Wronskian theorem and non-degeneracy of one-dimensional bound states

1. Premises and conventions

A spinless particle of constant mass m moves on a single interval x₋ < x < x₊. Each end is either a hard wall at a finite position or lies at infinity. The potential V(x) is real, independent of the energy and bounded below, V ≥ V_min. On each bounded part of the interval, up to and including any wall, V is continuous apart from a finite number of finite jumps. With a prime for ∂/∂x and the abbreviation κ = 2m/ħ², the stationary Schrödinger equation reads

ψ″ = κ[V(x) − E]ψ.   (1)

A solution is a function ψ that is continuous together with ψ′ and satisfies (1) wherever V is continuous. Both ψ and E may be complex at this stage; an asterisk denotes complex conjugation.

Under these premises two theorems on linear differential equations apply. By the existence and uniqueness theorem, the values of ψ and ψ′ at one point, which may be a wall, determine one solution on the whole interval. In particular, a solution with ψ = ψ′ = 0 at one point vanishes identically. By the theorem on parameter dependence, if these initial values are smooth functions of E, then ψ and ψ′ are differentiable in E, with derivatives continuous in x and E together.

Call a solution regular at an end if it vanishes there, when the end is a wall, or if it is square-integrable near that end, when the end lies at infinity. A bound state is a nonzero solution regular at both ends. It can be normalised to ∫|ψ|² dx = 1, and |ψ|² is then the probability density of position. Integrals without limits run over the whole interval.

2. The Wronskian theorem

Let ψ₁ and ψ₂ solve (1) with the same potential and with energies E₁ and E₂. No boundary condition is imposed yet. Their Wronskian is defined as

W(ψ₁,ψ₂) = ψ₁ψ₂′ − ψ₁′ψ₂.   (2)

On differentiation the two terms ψ₁′ψ₂′ cancel, and (1) replaces the second derivatives:

W′ = ψ₁ψ₂″ − ψ₁″ψ₂ = κ(V − E₂)ψ₁ψ₂ − κ(V − E₁)ψ₁ψ₂ = κ(E₁ − E₂)ψ₁ψ₂.   (3)

The potential has dropped out. Since W is built from continuous functions, it is continuous at the jumps of V, and (3) can be integrated across them. For any two points a and b of the interval,

W(b) − W(a) = (2m/ħ²)(E₁ − E₂) ∫_a^b ψ₁ψ₂ dx.   (4)

This is the Wronskian theorem. For equal energies it says that W is independent of x.

3. The Wronskian at an end of the interval

To use (4) on the whole interval we need the following lemma: if ψ₁ and ψ₂ are both regular at an end, their Wronskian tends to zero at that end, whatever their energies.

At a wall both functions vanish and their slopes are finite, so W = 0 by (2).

For an end at +∞ we first show that a square-integrable solution has a square-integrable derivative. Put G = Re(ψ*ψ′), which is half the derivative of |ψ|². Equation (1) gives

G′ = |ψ′|² + κ(V − Re E)|ψ|².

Integrating from a fixed point x₀ to X > x₀ and using V ≥ V_min, we obtain

G(X) ≥ G(x₀) + ∫_x₀^X |ψ′|² dx + κ(V_min − Re E) ∫_x₀^X |ψ|² dx.   (5)

The last term stays bounded as X → ∞. If the integral of |ψ′|² diverged, G would tend to +∞. Then |ψ|² would grow without bound, contradicting its integrability. Hence ψ′ is square-integrable near +∞.

The Cauchy–Schwarz inequality now shows that the products ψ₁ψ₂, ψ₁ψ₂′ and ψ₁′ψ₂ are absolutely integrable near +∞. The first of these facts, inserted in (4), shows that W has a finite limit. The other two show that W itself is integrable. An integrable function that has a limit at infinity must have the limit zero. The substitution x → −x carries the argument over to an end at −∞, and the lemma is proved.

4. Real energies, orthogonality and non-degeneracy

Because V is real, the conjugate of a bound state ψ₁ of energy E₁ is a bound state of energy E₁*. Apply (4) to ψ₁* and a bound state ψ₂, and let a and b approach the ends. By the lemma the left side vanishes, so

(E₁* − E₂) ∫ψ₁*ψ₂ dx = 0.   (6)

For ψ₂ = ψ₁ the integral is positive, and therefore the energy of a bound state is real. For two different energies, (6) then says that the states are orthogonal.

Next let ψ₁ and ψ₂ be nonzero solutions of the same energy, both regular at the same end. Their Wronskian is constant by (4) and tends to zero at that end by the lemma. Thus

W(ψ₁,ψ₂) = 0 for all x.   (7)

At any chosen point x₀, W is the determinant of the two vectors (ψ₁, ψ₁′) and (ψ₂, ψ₂′). Neither vector is zero, by the uniqueness theorem, so the vanishing determinant makes the second a multiple of the first, with some factor C. The function ψ₂ − Cψ₁ solves (1) and has zero value and zero slope at x₀. By uniqueness it vanishes identically:

ψ₂(x) = Cψ₁(x).   (8)

The constant C is the same on the whole interval, on both sides of any node. Two bound states of equal energy meet the conditions of this argument, so they are proportional and describe the same physical state. Every bound level is non-degenerate.

5. Reality, current and parity

Let ψ be a bound state. Since V and E are real, Re ψ and Im ψ separately solve (1) and are regular at both ends. At least one of them is nonzero; normalise it and call it φ. By (8), ψ is a multiple of φ, and if ψ is normalised the factor has modulus one:

ψ(x) = exp(iθ) φ(x), with φ real and θ a real constant.   (9)

A bound state can therefore be chosen real by fixing its overall phase.

The probability current of a wave function Ψ is j = [ħ/(2im)](Ψ*Ψ′ − Ψ*′Ψ). In a stationary state Ψ = ψ exp(−iEt/ħ) with real E the time factors cancel, leaving

j = [ħ/(2im)] W(ψ*,ψ).   (10)

For a bound state, ψ* and ψ have the same energy and are regular at both ends. Equation (7) then gives j = 0 at every point: a bound state carries no current.

Suppose in addition that the interval is symmetric about the origin and that V(−x) = V(x). The second derivative is unchanged in form by x → −x, and the reflection exchanges the two ends. Hence ψ(−x) is a bound state with the same energy as ψ(x), and (8) requires ψ(−x) = Cψ(x). Reflecting once more gives ψ(x) = C²ψ(x), so C² = 1 and

ψ(−x) = ±ψ(x).   (11)

Each bound state of an even potential has definite parity.

6. Energy dependence of the logarithmic derivative

We now keep the condition at the left end, drop the one at the right, and treat E as a continuous real variable. The left-regular solution u(x,E) is defined in two cases.

(i) If the left end is a wall, take u(x₋,E) = 0 and u′(x₋,E) = 1.

(ii) If the left end is at −∞, suppose that V has a constant value V₋ for x ≤ x₀ and that E < V₋. Take u = exp[q(x − x₀)] for x ≤ x₀, with q = √[κ(V₋ − E)].

In both cases u is real and, by the theorem on parameter dependence, differentiable in E. By (8), any other solution of energy E that is regular at the left end is a multiple of u.

Write u₁ = u(x,E₁) and u₂ = u(x,E₂). Apply (4) between the left end, where W vanishes by the lemma, and the point x. Adding and subtracting u₁u₁′ in the Wronskian gives

u₁(u₂′ − u₁′) − u₁′(u₂ − u₁) = −κ(E₂ − E₁) ∫_x₋^x u(y,E₁)u(y,E₂) dy.

Divide by E₂ − E₁ and let E₂ tend to E₁ = E. The differences on the left become energy derivatives. The integral on the right is continuous in E₂: over a bounded range its integrand is continuous in y and E₂, and in case (ii) the tail y < x₀ contributes 1/(q₁ + q₂), where q₁ and q₂ belong to the two energies. The limit is

u ∂u′/∂E − u′ ∂u/∂E = −κ ∫_x₋^x u² dy.   (12)

Define the logarithmic derivative Λ(x,E) = u′/u. Wherever u(x,E) ≠ 0, the quotient rule identifies the left side of (12) with u² ∂Λ/∂E. Therefore

∂Λ/∂E = −(2m/ħ²) [∫_x₋^x u(y,E)² dy] / u(x,E)² < 0.   (13)

The inequality is strict because u is real, continuous and not identically zero to the left of x. Both Λ and the ratio in (13) are unchanged when u is multiplied by a nonzero real function of E, so the result is independent of the normalisation. At fixed x, Λ decreases strictly on every energy interval in which u(x,E) has no zero.

7. Level shift on moving a wall

Put a hard wall at x₊ = b. Let V be a fixed function that continues beyond b under the premises of Section 1, so that moving the wall leaves V unchanged. The bound-state energies Eₙ(b), restricted to E < V₋ in case (ii), are the roots of

u(b,Eₙ) = 0.

At such a root the first term of (12) vanishes, and

u′ ∂u/∂E = κ ∫_x₋^b u² dy > 0,   (14)

with the left side evaluated at x = b and E = Eₙ. Both u′ and ∂u/∂E are therefore nonzero. The root is simple, and by the implicit function theorem Eₙ is a differentiable function of b. Differentiating u(b,Eₙ(b)) = 0 gives

u′ + (∂u/∂E) dEₙ/db = 0.

Eliminating ∂u/∂E with (14) yields dEₙ/db = −u′²/(κ∫u² dy). In terms of the real normalised state ψₙ = u/√(∫u² dy), this is

dEₙ/db = −(ħ²/2m) ψₙ′(b)² < 0.   (15)

Each of these levels falls when the wall moves outward, at a rate fixed by the slope of the wave function at the wall. The force on the wall, defined as fₙ = −dEₙ/db, points outward.

The same quantity governs the poles of Λ. Near Eₙ we have u(b,E) = (E − Eₙ) ∂u/∂E to first order, and the ratio u′/(∂u/∂E) equals fₙ. Hence

(E − Eₙ) Λ(b,E) → fₙ as E → Eₙ.   (16)

Since fₙ > 0, Λ tends to −∞ just below each level and to +∞ just above it. By (13) it then passes through every real value once between two successive levels.

Equations (4) to (10) rest on the premises of Section 1, and (11) needs reflection symmetry as well. Equations (12) to (16) need a left end of type (i) or (ii), and (14) to (16) a hard right wall that moves in a fixed potential.

8. Numerical illustration: a box of width 5 nm

Take a model semiconductor quantum well with V = 0 between hard walls at x = 0 and x = L. For E ≤ 0 the left-regular solution is x or a multiple of a hyperbolic sine and has no zero at positive x, so there is no level. For E > 0 put k = √(κE). Then u = sin(kx)/k and Λ = k cot(kx). Since dk/dE = κ/(2k), direct differentiation gives

∂Λ/∂E = [κ/(2k)] [cot(kx) − kx/sin²(kx)] = −κ [x/2 − sin(2kx)/(4k)] / sin²(kx).

The last bracket is the integral of sin²(ky) from 0 to x, in agreement with (13).

The condition u(L,E) = 0 selects k = nπ/L with n = 1, 2, 3, …, so that

Eₙ = ħ²π²n²/(2mL²),   ψₙ = √(2/L) sin(nπx/L).

There is one real state per level, and ψₙ(L − x) = (−1)ⁿ⁺¹ψₙ(x) expresses its parity about the centre of the box. The squared slope at the right wall is ψₙ′(L)² = 2n²π²/L³. Equation (15) gives

dEₙ/dL = −ħ²π²n²/(mL³) = −2Eₙ/L,   (17)

which is also the derivative of the formula for Eₙ.

Move the right wall outward by δ and write ε = δ/L. To first order the shift is δ dEₙ/dL = −2εEₙ. Integrating (17) from L to L + δ gives the full shift,

ΔEₙ = Eₙ[(1 + ε)⁻² − 1] = −2εEₙ (1 + ε/2)/(1 + ε)².   (18)

Let L = 5 nm and δ = 0.1 nm, so that ε = 0.020, and give the particle an assumed effective mass m of 0.2 times the free-electron mass. The three lowest levels of this model are:

n | Eₙ (meV) | dEₙ/dL (meV/nm) | first-order shift (meV) | full shift ΔEₙ (meV)
1 | 75.2 | −30.1 | −3.01 | −2.92
2 | 301 | −120 | −12.0 | −11.7
3 | 677 | −271 | −27.1 | −26.3

By (18), the ratio of the full shift to the first-order shift is the same for every level, here 0.971. In the ground state the particle pushes on the wall at its original position with a force f₁ = 4.82 × 10⁻¹² N, and moving that wall outward by 0.1 nm lowers the level by 2.92 meV, or 3.88 percent of its energy.

The wall displacement δ is varied in the plot, which compares the full shifts (18) of the three lowest levels with the first-order shifts −2εEₙ, for an initial width L = 5 nm and a mass of 0.2 times the free-electron mass. Every level falls as the wall moves outward, by an amount proportional to n². The first-order lines are the tangents at δ = 0, with the slopes given by (15), and they increasingly overestimate the drop because the force on the wall weakens as the box widens.

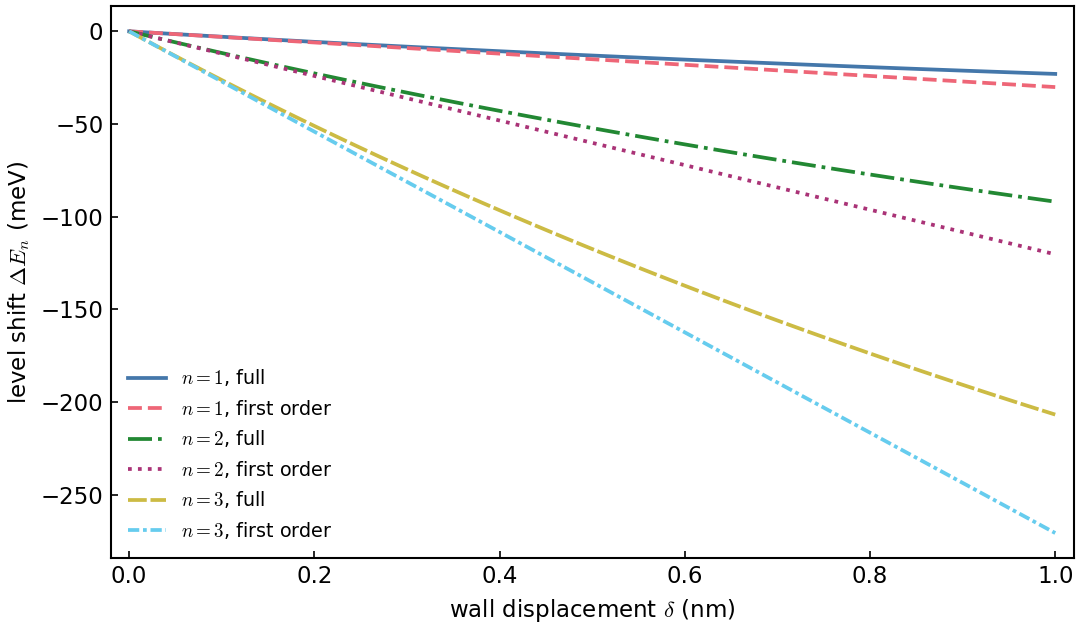

